# How a disc hot spot on a thinned die responds to design changes

**Question.** A silicon die of thickness $t$ = 50 µm lies on a polymer adhesive. A disc on its top face dissipates a fixed power. What happens to the temperature rise at the disc centre if

1. the die is thinned to half its thickness,
2. the adhesive is made half as thick,
3. the disc radius is doubled at the same total power,
4. the disc radius is doubled at the same power per area?

Each change is made alone, starting from the same base case.

## Model and base case

The state is steady, and the die extends sideways without limit. Its top face loses no heat. The underside of the adhesive is held at a reference temperature, and $\theta$ is the rise above it. Heat crosses the adhesive vertically, so an adhesive of thickness $b$ and conductivity $k_a$ has the heat transfer coefficient $h = k_a/b$.

The silicon conductivity is $k$ = 130 W/(m K) (compiled value, Ioffe Institute), taken as independent of temperature. The other parameters are assumed:

- adhesive conductivity $k_a$ = 0.2 W/(m K) and thickness $b$ = 40 µm
- disc radius $a$ = 400 µm and total power $Q$ = 1 W

They give $h$ = 5000 W/(m² K). The temperature is treated as uniform through the die thickness, on the premises $ht/k \ll 1$ and $a \gg t$. Here $ht/k$ = 0.00192 and $a/t$ = 8.

## The centre rise

Let $q = Q/(\pi a^2)$ be the power per area. A heat balance on a ring of the die gives

$$k t\,\frac{1}{r}\frac{d}{dr}\left(r\frac{d\theta}{dr}\right) - h\theta + q(r) = 0,$$

where $q(r)=q$ for $r<a$ and zero outside. The coefficients $kt$ and $h$ define the healing length

$$L = \sqrt{kt/h}.$$

With $x = a/L$, the solution that is finite at the centre and vanishes far away is

$$\theta = \frac{q}{h}\left[1 - xK_1(x)\,I_0(r/L)\right]\quad (r<a),$$

$$\theta = \frac{q}{h}\,x I_1(x)\,K_0(r/L)\quad (r>a).$$

The two coefficients follow from continuity of $\theta$ and $d\theta/dr$ at $r=a$, with the identity $I_0(x)K_1(x)+I_1(x)K_0(x)=1/x$. For $r\gg L$ the function $K_0(r/L)$ falls as $e^{-r/L}\sqrt{\pi L/(2r)}$, so $L$ sets the distance over which the die returns to the reference temperature.

Since $I_0(0)=1$, the centre rise is

$$T_0 = \frac{q}{h}\,G(x),\qquad G(x) = 1 - xK_1(x).$$

The derivative of $xK_1(x)$ is $-xK_0(x)$, and $xK_1(x)\to 1$ as $x\to 0$. Therefore

$$G(x) = \int_0^x u K_0(u)\,du.$$

For $a\ll L$, insert $K_0(u)\approx \ln(2/u)-\gamma$, where $\gamma$ is Euler's constant. Integration gives

$$T_0 \approx P\,B,\qquad P=\frac{Q}{2\pi k t},\qquad B=\ln\frac{2L}{a}+\frac12-\gamma.$$

In the base case $L$ = 1140 µm, $a/L$ = 0.351, $P$ = 24.5 K and $B$ = 1.66. The Bessel formula gives $T_0$ = 41.6 K.

## Prediction by reasoning

### Signs and bounds

Write $T_0 = Q\,G(x)/(\pi a^2 h)$ with $x = a\sqrt{h/(kt)}$, and define

$$S(x) = \frac{d\ln G}{d\ln x} = \frac{x^2K_0(x)}{G(x)}.$$

Because $K_0$ is positive and decreasing, the integral for $G$ exceeds $x^2K_0(x)/2$. Hence $0<S<2$. This fixes the sign of every response:

| Quantity varied | Held fixed | $d\ln T_0/d\ln(\text{quantity})$ | Base value |
|---|---|---|---|
| $t$ | $Q, a, h$ | $-S/2$ | −0.724 |
| $h$ | $Q, a, t$ | $S/2-1$ | −0.276 |
| $a$ | $Q, t, h$ | $S-2$ | −0.553 |
| $a$ | $q, t, h$ | $S$ | 1.45 |

Integrating these slopes over a factor of two bounds each result:

1. **Thinner die: hotter.** The cross-section for sideways flow shrinks, and so does the healing length. The heat leaves through a smaller area of adhesive. The rise grows by a factor between 1 and 2.
2. **Thinner adhesive: cooler.** Halving $b$ doubles $h$. The healing length shrinks here too, but each unit of area passes more heat per kelvin. The rise is multiplied by a factor between 1/2 and 1.
3. **Wider disc, same power: cooler.** The same heat enters over a larger area. The factor lies between 1/4 and 1.
4. **Wider disc, same power per area: hotter.** The total power is four times as large. The factor lies between 1 and 4.

### Sizes from the logarithm

The small-disc formula turns each change into a short estimate. Halving $t$ doubles $P$ and lowers $B$ by $\tfrac12\ln 2$. Doubling $h$ leaves $P$ alone and lowers $B$ by the same amount. Doubling $a$ lowers $B$ by $\ln 2$; at fixed $q$ it also multiplies $P$ by four. With $P$ and $B$ denoting base values, the changes in $T_0$ are

$$\Delta_1 \approx P(B-\ln 2),\qquad \Delta_2 \approx -\tfrac12 P\ln 2,$$

$$\Delta_3 \approx -P\ln 2,\qquad \Delta_4 \approx P(3B-4\ln 2).$$

## Check by calculation

The full changes come from $T_0=(q/h)[1-(a/L)K_1(a/L)]$, evaluated anew for each case.

| Change | New $L$ (µm) | New $T_0$ (K) | Estimated change (K) | Full change (K) |
|---|---|---|---|---|
| 1. $t$ halved | 806 | 67.6 | 23.8 | 26.0 |
| 2. $b$ halved | 806 | 33.8 | −8.49 | −7.82 |
| 3. $a$ doubled, fixed $Q$ | 1140 | 26.4 | −17.0 | −15.2 |
| 4. $a$ doubled, fixed $q$ | 1140 | 106 | 54.3 | 64.0 |

All four signs agree with the reasoning, and each estimate lies within one fifth of the full change.

Changes 1 and 2 shorten $L$ by the same factor $\sqrt2$, yet they move the temperature in opposite directions. The healing length alone therefore does not determine the centre rise. Both cases have the same $a/L$ and hence the same $G$, but $h$ is twice as large in case 2. The rise in case 1 is thus twice that in case 2.

## Can a thinner adhesive pay for a thinner die?

Suppose the die has been thinned to half its thickness, and the adhesive is to restore the original centre rise at the same $Q$ and $a$. The base slopes show that $T_0$ responds more strongly to $t$ than to $h$, which suggests that halving $b$ will not suffice. The calculation confirms this: with both thicknesses halved, the rise is 52.8 K, still above the base value.

To find the required thickness $b'$, write the centre rise as $T_0 = Q\,G(x)/(\pi k t x^2)$. With $t$ replaced by $t/2$, equal rises require a new ratio $x'$ that satisfies

$$\frac{G(x')}{x'^2} = \frac{G(x)}{2x^2}.$$

Since $S<2$, the function $G(x)/x^2$ decreases steadily, so there is one solution. From $h' = k(t/2)x'^2/a^2$ follows

$$b' = 2b\left(\frac{x}{x'}\right)^2.$$

The result is $x'$ = 0.931 and $b'$ = 11.4 µm. In this model, halving the die thickness has to be paid for by reducing the adhesive from 40 µm to that value.

The plot below shows the centre rise against the adhesive thickness for the original die and for the die of half the thickness, with $Q$ = 1 W, $a$ = 400 µm and both conductivities held at their base values. The curve for the thinned die lies above the other throughout. It meets the base-case rise of 41.6 K at $b'$, whereas the original die does so at 40 µm.

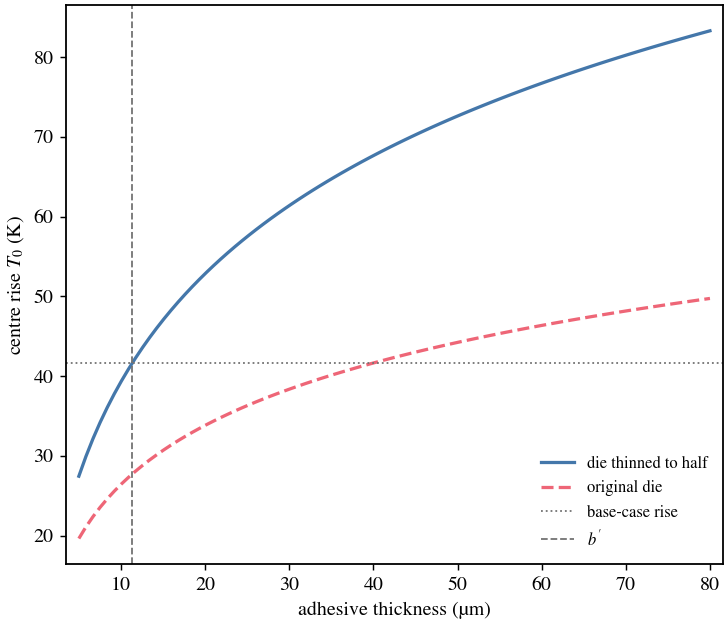

